# Trap-limited diffusion of interstitial copper in p-type silicon

A copper ion that wanders through boron-doped silicon divides its time between two states: free in an interstitial position, or held beside a boron acceptor. While it is held, it carries no flux. The six problems below turn this picture into an effective diffusivity,

$$D_{\rm eff}=\frac{D_{\rm int}}{1+KN_A},$$

and then evaluate it for a wafer. Cover each solution, and answer each **Predict** prompt before reading on.

**Premises of the model.** Boron is a uniform, immobile acceptor and is fully ionised, with one negative charge. Interstitial copper carries one positive charge. A copper–boron pair is neutral and immobile, and each acceptor holds at most one copper ion. There are no other traps and no precipitates. Electrons are left out of the charge balance.

**Symbols.** All concentrations are per volume of crystal.

- $c$: mobile copper $\mathrm{Cu}_i^+$
- $s$: copper–acceptor pairs
- $A$: free acceptors; $N_A=A+s$: all acceptors
- $C=c+s$: all copper
- $D_{\rm int}$: diffusivity of mobile copper between trapping events
- $K$: pairing constant, a volume, defined by $s=KcA$ in equilibrium

## Problem 1. Count the mobile ions

Pairing is in local equilibrium. Express $s$ and $C$ through $c$, $K$ and $N_A$. Then find the mobile fraction $c/C$ when free acceptors are in excess.

**Predict.** If you double a small amount of copper at fixed doping, does the mobile fraction change?

### Solution

Each pair uses up one acceptor, so $A=N_A-s$. Put this into the mass-action law:

$$s=Kc(N_A-s)\quad\Rightarrow\quad s=\frac{KN_Ac}{1+Kc}.$$

The total copper concentration is therefore

$$C=c+\frac{KN_Ac}{1+Kc}.$$

"Free acceptors in excess" means $s\ll N_A$. Since $s/N_A=Kc/(1+Kc)$, this is the same as $Kc\ll1$. A condition on the total is also sufficient: $s\le C$, so $C\ll N_A$ guarantees the excess.

With $Kc\ll1$ the denominator becomes 1, and

$$C=(1+KN_A)\,c,\qquad \frac{c}{C}=\frac{1}{1+KN_A}.$$

The copper concentration has dropped out. Doubling a small amount of copper doubles both populations and leaves the mobile fraction as it was.

When $C$ is given and no excess is assumed, multiply the expression for $C$ by $1+Kc$. This gives a quadratic,

$$Kc^2+(1+KN_A-KC)\,c-C=0.$$

With $B=1+KN_A-KC$, its positive root is

$$c=\frac{2C}{B+\sqrt{B^2+4KC}}.$$

This root will serve as a check in Problem 6.

## Problem 2. Let the mobile ions carry the flux

Copper varies along $x$. Find the coefficient $D_{\rm eff}$ in $J=-D_{\rm eff}\,\partial C/\partial x$, including the drift of the charged copper in the internal electric field. Assume local charge neutrality and holes in equilibrium with the electric potential. Mobile copper obeys the Einstein relation. Then take the limit of excess acceptors.

**Predict.** Does the internal field speed up the spreading of copper or slow it down?

### Solution

**The field.** Holes and mobile copper are positive, free acceptors are negative, and pairs are neutral. With hole concentration $p$, neutrality reads

$$p+c=A=N_A-s\quad\Rightarrow\quad p=N_A-C.$$

Every copper ion displaces one hole, whether it is paired or not. Equilibrium holes follow $p\propto e^{-e\phi/k_BT}$, where $e$ is the elementary charge and $\phi$ the potential. The field is

$$E=-\frac{\partial\phi}{\partial x}=\frac{k_BT}{e}\,\frac{1}{p}\frac{\partial p}{\partial x}=-\frac{k_BT}{e}\,\frac{1}{N_A-C}\frac{\partial C}{\partial x}.$$

It points from copper-rich to copper-poor crystal, so it pushes positive copper down the copper gradient. The field speeds up the spreading.

**The flux.** The Einstein relation gives the copper mobility $eD_{\rm int}/k_BT$. Pairs contribute nothing, hence

$$J=-D_{\rm int}\frac{\partial c}{\partial x}+\frac{eD_{\rm int}}{k_BT}\,cE
=-D_{\rm int}\left[\frac{dc}{dC}+\frac{c}{N_A-C}\right]\frac{\partial C}{\partial x}.$$

The slope $dc/dC$ follows by differentiating the result of Problem 1:

$$\frac{dC}{dc}=1+\frac{KN_A}{(1+Kc)^2}.$$

The coefficient we want is

$$D_{\rm eff}=D_{\rm int}\left[\frac{1}{1+KN_A/(1+Kc)^2}+\frac{c}{N_A-C}\right].$$

**The limit.** As $C/N_A\to0$ at fixed $KN_A$, both $Kc$ and the field term go to zero. What remains is

$$\boxed{D_{\rm eff}=\frac{D_{\rm int}}{1+KN_A}}$$

Conservation of copper, $\partial C/\partial t=-\partial J/\partial x$, then becomes an ordinary diffusion equation for the total:

$$\frac{\partial C}{\partial t}=D_{\rm eff}\frac{\partial^2C}{\partial x^2}.$$

**The first correction.** Write $\kappa=KN_A$ and expand the full coefficient to first order in $C/N_A$:

$$D_{\rm eff}=\frac{D_{\rm int}}{1+\kappa}\left[1+\frac{C}{N_A}\left(1+\frac{2\kappa^2}{(1+\kappa)^2}\right)\right].$$

The 1 in the round bracket comes from the field, and the other term comes from the filling of traps. Their sum lies between 1 and 3, so to this order the relative correction lies between $C/N_A$ and $3C/N_A$.

## Problem 3. Calculate the pairing constant

Model the attraction between $\mathrm{Cu}_i^+$ and $\mathrm{B}^-$ by the unscreened Coulomb energy in a continuum of relative permittivity $\varepsilon_r$. The ions cannot come closer than $r_0$. Derive $K$.

**Predict.** The number of places at distance $r$ grows as $r^2$, while the Boltzmann factor falls with $r$. At what distance is their product smallest?

### Solution

The energy is $U(r)=-e^2/(4\pi\varepsilon_r\varepsilon_0r)$. Define the Coulomb length at which its magnitude equals $k_BT$:

$$R_c=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0k_BT},\qquad U(r)=-k_BT\,\frac{R_c}{r}.$$

In equilibrium the copper concentration near a free acceptor would be $c\,e^{R_c/r}$. A shell of thickness $dr$ has the weight $4\pi r^2c\,e^{R_c/r}dr$. Its derivative follows from

$$\frac{d}{dr}\left(r^2e^{R_c/r}\right)=(2r-R_c)\,e^{R_c/r},$$

so the weight per unit distance is smallest at $r=R_c/2$. This minimum separates ions gathered near the acceptor from ions that belong to the surrounding crystal. Take it as the outer edge of a pair.

With at most one copper ion per acceptor, the sum of weights inside this edge is the ratio of occupied to free acceptors, $s/A$. The definition $s=KcA$ then gives

$$K=\int_{r_0}^{R_c/2}4\pi r^2e^{R_c/r}\,dr.$$

**Predict.** Which substitution removes the reciprocal from the exponent?

Set $u=R_c/r$ and $u_0=R_c/r_0$. The integral becomes

$$K=4\pi R_c^3\int_2^{u_0}\frac{e^u}{u^4}\,du.$$

Three integrations by parts lower the power of $u$ to $1/u$, which leads to the exponential integral $\mathrm{Ei}$:

$$K=\frac{2\pi R_c^3}{3}\left[\mathrm{Ei}(u_0)-\mathrm{Ei}(2)+e^2-\frac{e^{u_0}(u_0^2+u_0+2)}{u_0^3}\right].$$

Inside this bracket, $e^2$ is the square of the base of natural logarithms.

**How strongly does $r_0$ matter?** Differentiate the integral with respect to its lower limit:

$$-\frac{d\ln K}{d\ln r_0}=\frac{4\pi r_0^3e^{u_0}}{K}.$$

Problem 6 puts a number on this slope.

## Problem 4. Let local equilibrium emerge

So far, local equilibrium has been imposed. Now let free acceptors capture mobile copper at the rate $\beta N_Ac$, and let pairs release it at the rate $\nu s$. Acceptors are in excess and the field term is dropped, as the limit in Problem 2 allows. Find how a copper ripple of wavenumber $g$ decays.

**Predict.** There are two populations, so there are two decay rates. Which one survives as $g\to0$, and which one vanishes?

### Solution

The rate equations are

$$\frac{\partial c}{\partial t}=D_{\rm int}\frac{\partial^2c}{\partial x^2}-\beta N_Ac+\nu s,\qquad
\frac{\partial s}{\partial t}=\beta N_Ac-\nu s.$$

In a uniform equilibrium the exchange terms cancel, so $s/c=\beta N_A/\nu$. Comparison with $s=KcN_A$ gives

$$K=\frac{\beta}{\nu}.$$

Insert $c$ and $s$ proportional to $\sin(gx)\,e^{-\Gamma t}$. A nonzero ripple requires

$$\Gamma^2-(D_{\rm int}g^2+\beta N_A+\nu)\,\Gamma+D_{\rm int}g^2\nu=0.$$

At $g=0$ the roots are $\beta N_A+\nu$ and 0. The first describes exchange between the populations, which needs no transport. The second reflects the conservation of total copper. For small $g$ the second root grows as

$$\Gamma=\frac{D_{\rm int}\nu}{\beta N_A+\nu}\,g^2
\left[1-\frac{D_{\rm int}g^2\,\beta N_A}{(\beta N_A+\nu)^2}+\dots\right].$$

Divide the numerator and denominator of the prefactor by $\nu$. It becomes $D_{\rm int}/(1+KN_A)$, the boxed diffusivity.

For the ripple, the second rate equation gives $s/c=\beta N_A/(\nu-\Gamma)$. This agrees with the equilibrium ratio $\beta N_A/\nu$ when $\Gamma\ll\nu$. With the leading term of the slow root, the condition for local equilibrium becomes

$$\frac{D_{\rm int}g^2}{\beta N_A+\nu}\ll1.$$

The correction in the bracket is this ratio times $\beta N_A/(\beta N_A+\nu)$, a factor below 1, so it is then small too.

Long ripples satisfy it because the left side falls as $g^2$. To apply the condition to a wafer, we need $\beta$ and $\nu$.

## Problem 5. Find the capture and release rates

Mobile copper diffuses towards one free acceptor in the Coulomb attraction of Problem 3 and is captured on contact at $r_0$. Far away its concentration is $c$. Assume a steady radial flow and find $\beta$, then $\nu$.

**Predict.** The pairing constant contains $e^{R_c/r_0}$. Will the capture coefficient contain the same large factor?

### Solution

Let $n(r)$ be the local mobile concentration. The attractive force has magnitude $k_BTR_c/r^2$, so the number of ions flowing inward per unit time is

$$\Phi=4\pi r^2D_{\rm int}\left(\frac{dn}{dr}+\frac{R_c}{r^2}\,n\right).$$

In steady flow, $\Phi$ is the same at every $r$. Write $n=w(r)\,e^{R_c/r}$. The drift term then cancels against the derivative of the exponential:

$$\frac{dw}{dr}=\frac{\Phi}{4\pi D_{\rm int}}\,\frac{e^{-R_c/r}}{r^2}.$$

Contact capture means $w(r_0)=0$, and the far condition is $w(\infty)=c$. Integrate between these limits, using

$$\int_{r_0}^{\infty}\frac{e^{-R_c/r}}{r^2}\,dr=\frac{1-e^{-R_c/r_0}}{R_c}.$$

The capture coefficient is

$$\beta=\frac{\Phi}{c}=\frac{4\pi D_{\rm int}R_c}{1-e^{-R_c/r_0}}.$$

For $R_c\gg r_0$ it tends to $4\pi D_{\rm int}R_c$. The large factor is absent: the acceptor collects ions as if it were an absorbing sphere of radius $R_c$.

The release rate follows from Problem 4:

$$\nu=\frac{\beta}{K}.$$

A deeper contact well therefore raises $K$ mainly by delaying release when $R_c\gg r_0$.

## Problem 6. Apply the result to a boron-doped wafer

A silicon wafer at 300 K contains 10¹⁵ cm$^{-3}$ boron and 10¹² cm$^{-3}$ copper. It is 0.775 mm thick. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). Two parameters are assumed: a contact distance $r_0=$ 0.25 nm and a diffusivity $D_{\rm int}=$ 3 × 10⁻⁷ cm$^2$/s. The numerical results below belong to this model.

Find $K$, the mobile fraction and $D_{\rm eff}$. Then find the decay time of the slowest copper profile when both surfaces hold the copper concentration at zero. Leave out fields due to surface charge. Finally, check the premises of excess acceptors and local equilibrium.

**Predict.** Are most of the copper ions paired or mobile? Write down a guess before calculating $KN_A$.

### Solution

**Step 1: pairing.** The formulas of Problem 3 give:

| Quantity | Value |
|---|---|
| Coulomb length $R_c$ | 4.76 nm |
| Contact energy $k_BTR_c/r_0$ | 0.492 eV |
| Pairing constant $K$ | 2.49 × 10⁻¹⁵ cm$^3$ |
| Product $KN_A$ | 2.49 |
| Mobile fraction $1/(1+KN_A)$ | 0.287 |

Since $KN_A$ exceeds 1, most of the copper is paired.

Two choices in the pairing model can be checked. Moving the outer edge of a pair from $R_c/2$ to $R_c$ changes $K$ by less than one percent. Spheres of radius $R_c/2$ around all acceptors fill less than one thousandth of the crystal, so $c$ outside them can be taken per volume of crystal.

The contact distance has more leverage. The logarithmic slope $-d\ln K/d\ln r_0$ is 14.7, so a small relative increase of $r_0$ lowers $K$ by that many times the relative change.

**Step 2: diffusivity.** The boxed result gives

$D_{\rm eff}=$ 8.60 × 10⁻⁸ cm$^2$/s.

Trapping divides the diffusivity by 3.49. The doping at which it would divide it by 2 is $N_A=1/K=$ 4.02 × 10¹⁴ cm$^{-3}$.

**Step 3: decay time.** For a wafer of thickness $L$, the slowest profile that vanishes at both surfaces is $C\propto\sin(\pi x/L)$. Its wavenumber is $g=\pi/L$, and its amplitude decays as $e^{-t/\tau}$ with

$$\tau=\frac{L^2}{\pi^2D_{\rm eff}}.$$

This gives $\tau=$ 7070 s. Without pairing, the same profile would decay in 2030 s.

**Step 4: are acceptors in excess?** The ratio $C/N_A$ is 0.00100. Put the root from Problem 1 into the full coefficient of Problem 2, with its field and filling terms. The result exceeds the boxed value by the relative amount 0.00202, which is below $3C/N_A$. As the copper drains from the wafer, $C/N_A$ falls further.

**Step 5: is pairing in local equilibrium?** Problem 5 gives a capture rate $\beta N_A=$ 1790 s$^{-1}$ and a release rate $\nu=$ 721 s$^{-1}$. For the slowest profile, the ratio $D_{\rm int}g^2/(\beta N_A+\nu)$ is 1.96 × 10⁻⁷, so the condition for local equilibrium is met. The correction to the decay rate in Problem 4 has the relative size 1.40 × 10⁻⁷. The two-population model therefore gives the same decay time to better than one part in a hundred thousand.

**Predict.** The boron concentration is now raised tenfold, with all else unchanged. Does $D_{\rm eff}$ fall tenfold?

The ratio of old to new diffusivity is

$$\frac{1+10KN_A}{1+KN_A},$$

which equals 7.42 here. It is smaller than 10 because the 1 in the denominator of $D_{\rm eff}$, the share of mobile copper, does not grow with doping. The ratio approaches 10 when $KN_A\gg1$, where $D_{\rm eff}$ tends to $D_{\rm int}/(KN_A)$.

The plot below shows the boxed $D_{\rm eff}$ against boron concentration, with $T=$ 300 K, $r_0=$ 0.25 nm and $D_{\rm int}=$ 3 × 10⁻⁷ cm$^2$/s held fixed and copper dilute compared with boron. The curve bends from the trap-free value towards the strong-trapping line. These two limits cross at $N_A=1/K$, where $D_{\rm eff}$ is half of $D_{\rm int}$.

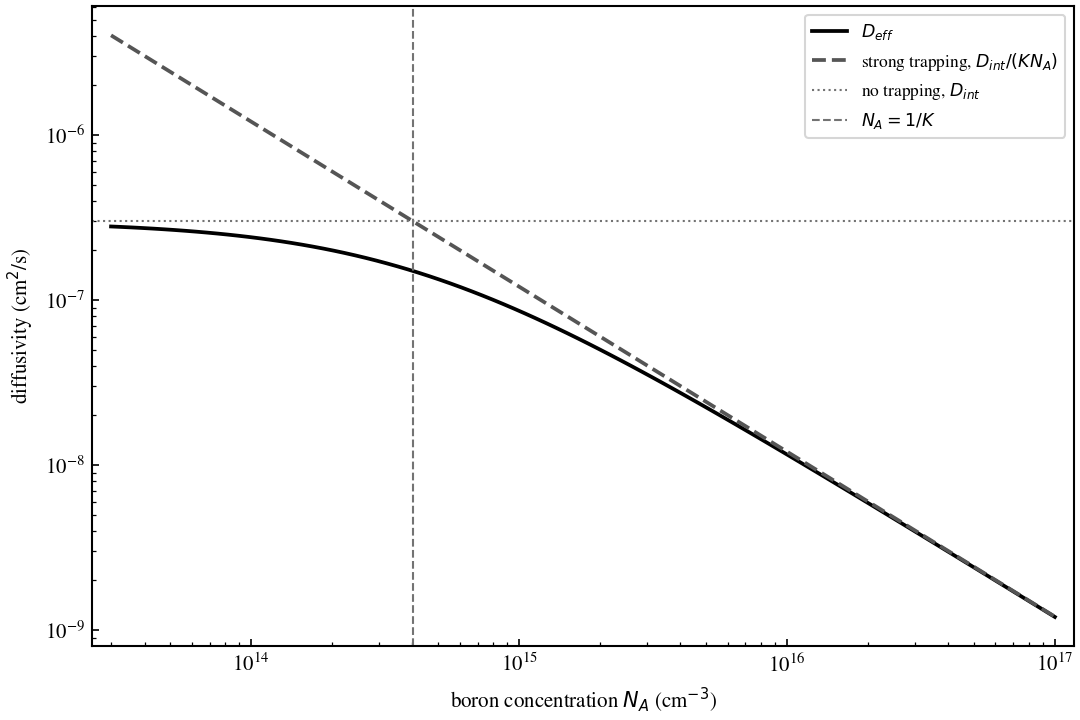

